# Nucleation barrier of a precipitate that exchanges self-interstitials

## Problem

Boron dissolved on substitutional sites of silicon precipitates as a silicon boride. Each precipitated boron atom is accompanied by the release of $b$ silicon self-interstitials into the matrix. The number $b$ carries a sign: $b>0$ means emission, and $b<0$ means absorption of $|b|$ interstitials.

(a) Derive the driving force $g$ per unit volume of precipitate.
(b) Derive the work of forming a spherical precipitate, its critical radius and the nucleation barrier.
(c) Find the boron concentration in equilibrium with a precipitate of given radius.
(d) Find how the barrier responds to the interstitial concentration.
(e) Evaluate the results for a model boride at 1000 °C.

## Premises and symbols

1. The temperature $T$ and the external pressure are fixed. The matrix is so large that forming one precipitate leaves the concentrations $C$ of dissolved boron and $C_I$ of self-interstitials unchanged.
2. Boron and interstitials are ideal dilute solutes. With a common reference concentration $C^\circ$, their chemical potentials are
$$\mu_B=\mu_B^\circ+kT\ln\frac{C}{C^\circ},\qquad \mu_I=\mu_I^\circ+kT\ln\frac{C_I}{C^\circ}.$$
The standard terms $\mu_B^\circ$ and $\mu_I^\circ$, including their electronic contributions, are the same in all the states compared. Lattice silicon has the constant chemical potential $\mu_{Si}$.
3. The boride has a fixed composition, with $s$ silicon atoms per boron atom, and a fixed volume $v$ per boron atom. Its free energy per boron atom, without strain and interface, is $\mu_P$.
4. $C_I^{eq}$ is the interstitial concentration in equilibrium with lattice silicon. $C^{eq}$ is the boron concentration in equilibrium with unstrained boride across a flat interface when $C_I=C_I^{eq}$.
5. The elastic energy stored in the precipitate and the surrounding matrix, divided by the precipitate volume, is a constant $w$.
6. The precipitate is a sphere of radius $r$. Its interface has a free energy $\gamma>0$ per area, independent of $r$, $C$ and $C_I$.

## Solution

### (a) Driving force

Let $\mathrm{B}_s$ be substitutional boron, $\mathrm{Si}_L$ lattice silicon and $I$ a self-interstitial. Transferring one boron atom to the precipitate is the reaction
$$\mathrm{B}_s+(s+b)\,\mathrm{Si}_L\longrightarrow(\mathrm{BSi}_s)_P+b\,I .$$
It conserves boron. It also conserves silicon, since the $s+b$ silicon atoms on the left reappear as $s$ atoms in the boride and $b$ interstitials. A negative coefficient means that the species stands on the other side of the arrow.

Without strain and interface, the free energy change per boron atom is products minus reactants:
$$\Delta\mu=\mu_P+b\mu_I-\mu_B-(s+b)\mu_{Si}.$$

By premise 4 this change vanishes at $C=C^{eq}$ and $C_I=C_I^{eq}$:
$$0=\mu_P+b\mu_I^{eq}-\mu_B^{eq}-(s+b)\mu_{Si}.$$

Subtracting the second line from the first removes $\mu_P$ and $\mu_{Si}$. The standard terms cancel in the remaining differences, so premise 2 gives
$$\Delta\mu=b(\mu_I-\mu_I^{eq})-(\mu_B-\mu_B^{eq})
=-kT\left[\ln\frac{C}{C^{eq}}-b\ln\frac{C_I}{C_I^{eq}}\right].$$

The strain adds $wv$ per boron atom. The driving force is the free energy released per volume, $g=-(\Delta\mu+wv)/v$, hence
$$\boxed{g=\frac{kT}{v}\left[\ln\frac{C}{C^{eq}}-b\ln\frac{C_I}{C_I^{eq}}\right]-w}$$

The sign of the second term follows from the reaction. For $b>0$, emission into a matrix with $C_I>C_I^{eq}$ costs free energy and lowers $g$. For $b<0$, the precipitate consumes the excess interstitials, and $g$ rises.

### (b) Work of formation, critical radius and barrier

A sphere of radius $r$ contains
$$n=\frac{4\pi r^3}{3v}$$
boron atoms. Because the matrix concentrations stay fixed, each of these atoms contributes the same amount $\Delta\mu+wv=-gv$. Adding the interface term gives the work of formation relative to the uniform solution:
$$\Delta G(r)=-ngv+4\pi r^2\gamma=-\frac{4\pi}{3}r^3g+4\pi r^2\gamma .$$

Its derivative is
$$\frac{d\Delta G}{dr}=-4\pi r^2g+8\pi r\gamma=4\pi r\,(2\gamma-rg).$$

If $g\le0$, the derivative is positive for every $r>0$. The work then increases without bound, and there is no critical radius. If $g>0$, the derivative vanishes at one positive radius,
$$\boxed{r^*=\frac{2\gamma}{g}}$$

The second derivative there is
$$\left.\frac{d^2\Delta G}{dr^2}\right|_{r^*}=8\pi\gamma-8\pi r^*g=8\pi\gamma-16\pi\gamma=-8\pi\gamma<0,$$
so the stationary point is a maximum. A precipitate below $r^*$ lowers its free energy by dissolving, and one above $r^*$ lowers it by growing.

Inserting $r^*$ into the work of formation gives the barrier:
$$\Delta G^*=-\frac{4\pi}{3}\,\frac{8\gamma^3}{g^3}\,g+4\pi\,\frac{4\gamma^2}{g^2}\,\gamma
=\left(-\frac{32}{3}+16\right)\frac{\pi\gamma^3}{g^2},$$
$$\boxed{\Delta G^*=\frac{16\pi\gamma^3}{3g^2}\qquad(g>0)}$$

### (c) Equilibrium concentration at a curved interface

The free energy change on adding one boron atom to a precipitate of radius $r$ follows from the chain rule. Since $dn/dr=4\pi r^2/v$,
$$\frac{d\Delta G}{dn}=\frac{4\pi r(2\gamma-rg)}{4\pi r^2/v}=v\left(\frac{2\gamma}{r}-g\right).$$

Exchange of atoms is in equilibrium when this vanishes, that is, when $g=2\gamma/r$. Substituting $g$ from part (a) and solving for the boron concentration, now called $C_r$, gives
$$C_r=C^{eq}\left(\frac{C_I}{C_I^{eq}}\right)^{b}\exp\left[\frac{v}{kT}\left(w+\frac{2\gamma}{r}\right)\right].$$

At $r=r^*$ this equals the actual concentration $C$. The critical precipitate is therefore in unstable equilibrium with the matrix.

In the limit $r\to\infty$ the interface term disappears, leaving the threshold
$$C_{th}=C^{eq}\left(\frac{C_I}{C_I^{eq}}\right)^{b}\exp\left(\frac{wv}{kT}\right).$$
The condition $g>0$ is equivalent to $C>C_{th}$. Strain with $w>0$ raises the threshold. An interstitial excess raises it for $b>0$ and lowers it for $b<0$.

### (d) Response of the barrier to interstitials

Let $L=\ln(C_I/C_I^{eq})$. At fixed $T$, $C$, $v$, $w$, $\gamma$ and $b$, part (a) gives $\partial g/\partial L=-b\,kT/v$. The chain rule then yields
$$\frac{\partial\Delta G^*}{\partial L}
=-\frac{32\pi\gamma^3}{3g^3}\left(-\frac{b\,kT}{v}\right)
=b\,kT\,\frac{32\pi\gamma^3}{3vg^3}.$$

The last fraction is the number of boron atoms in the critical precipitate, because
$$n^*=\frac{4\pi (r^*)^3}{3v}=\frac{32\pi\gamma^3}{3vg^3}.$$

Therefore
$$\boxed{\frac{\partial\Delta G^*}{\partial L}=b\,n^*kT}$$

The product $b\,n^*$ is the net number of interstitials released in forming the critical precipitate. The barrier rises with $C_I$ if the precipitate emits interstitials and falls if it absorbs them.

### (e) Numerical illustration

The exercise specifies $T=$ 1000 K + 273.15 K = 1273.15 K, a dissolved boron concentration $C=$ 2 × 10²⁰ cm⁻³ and an interstitial ratio $C_I/C_I^{eq}=$ 3. The remaining parameters are assumed and define a model silicon boride:

- assumed solubility $C^{eq}=$ 10²⁰ cm⁻³;
- assumed volume per boron atom $v=$ 0.0135 nm³;
- assumed absorption of 0.6 interstitials per boron atom, so $b=$ −0.6;
- assumed strain energy $w=$ 2 × 10⁸ J m⁻³;
- assumed interface energy $\gamma=$ 0.4 J m⁻².

The thermal energy is $kT=$ 0.110 eV, which gives $kT/v=$ 1.30 × 10⁹ J m⁻³. The two contributions in the bracket of $g$ are

- boron: $\ln(C/C^{eq})=$ 0.693;
- interstitials: $-b\ln(C_I/C_I^{eq})=$ 0.659.

Their sum is multiplied by $kT/v$, and $w$ is subtracted:

$g=$ 1.56 × 10⁹ J m⁻³.

This is positive, so a critical radius exists. The table also gives the results for $C_I=C_I^{eq}$, with all other parameters unchanged.

| Quantity | $C_I/C_I^{eq}=1$ | $C_I/C_I^{eq}=$ 3 |
|---|---:|---:|
| $g$ (J m⁻³) | 7.03 × 10⁸ | 1.56 × 10⁹ |
| $r^*$ (nm) | 1.14 | 0.513 |
| $n^*$ (boron atoms) | 458 | 41.8 |
| $\Delta G^*$ (eV) | 13.6 | 2.75 |
| $\Delta G^*/kT$ | 124 | 25.0 |

The quantity $n^*$ is a continuous variable in this model and need not be an integer.

The change of the barrier can be checked with part (d). Integrating the slope from $L=0$ to $L=\ln(C_I/C_I^{eq})$, with $n^*$ evaluated at each $L$, gives
$$\Delta G^*(C_I)-\Delta G^*(C_I^{eq})=kT\int_0^{\ln(C_I/C_I^{eq})}b\,n^*(L)\,dL .$$
Numerical integration yields −10.8 eV, in agreement with the difference between the two barriers in the table.

Emission ($b=$ 0.3), no exchange ($b=0$) and absorption ($b=$ −0.6) of interstitials are compared in the plot of the barrier against $C_I/C_I^{eq}$, at 1000 °C, $C=$ 2 × 10²⁰ cm⁻³ and the model values of $C^{eq}$, $v$, $w$ and $\gamma$. The three curves start from the same barrier of 13.6 eV at $C_I=C_I^{eq}$. With growing interstitial excess the barrier rises for emission, stays constant without exchange, and falls for absorption, reaching 2.75 eV for the model boride at $C_I/C_I^{eq}=$ 3.

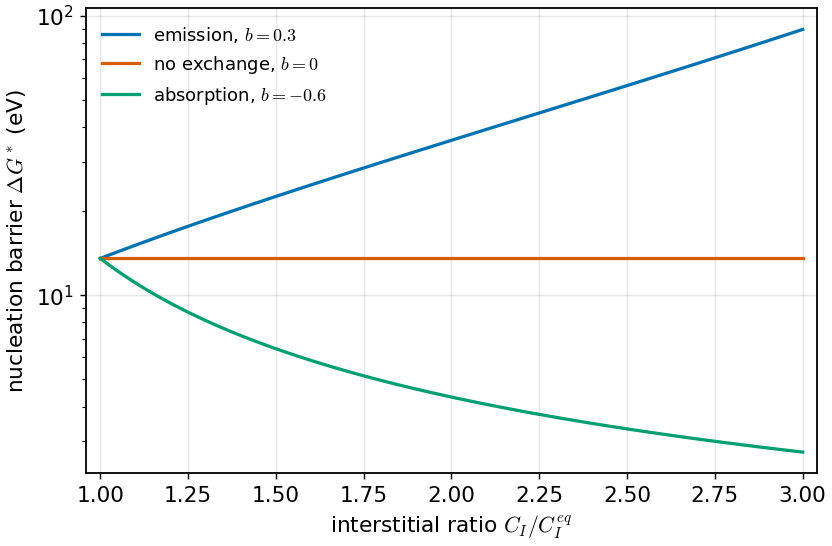

The threshold from part (c) is $C_{th}=$ 6.03 × 10¹⁹ cm⁻³. It lies below $C^{eq}$, because the absorbed interstitial excess lowers the threshold by more than the strain raises it.

**Result for the model boride:** at 1000 °C and the stated interstitial excess, the critical radius is 0.513 nm and the nucleation barrier is 2.75 eV.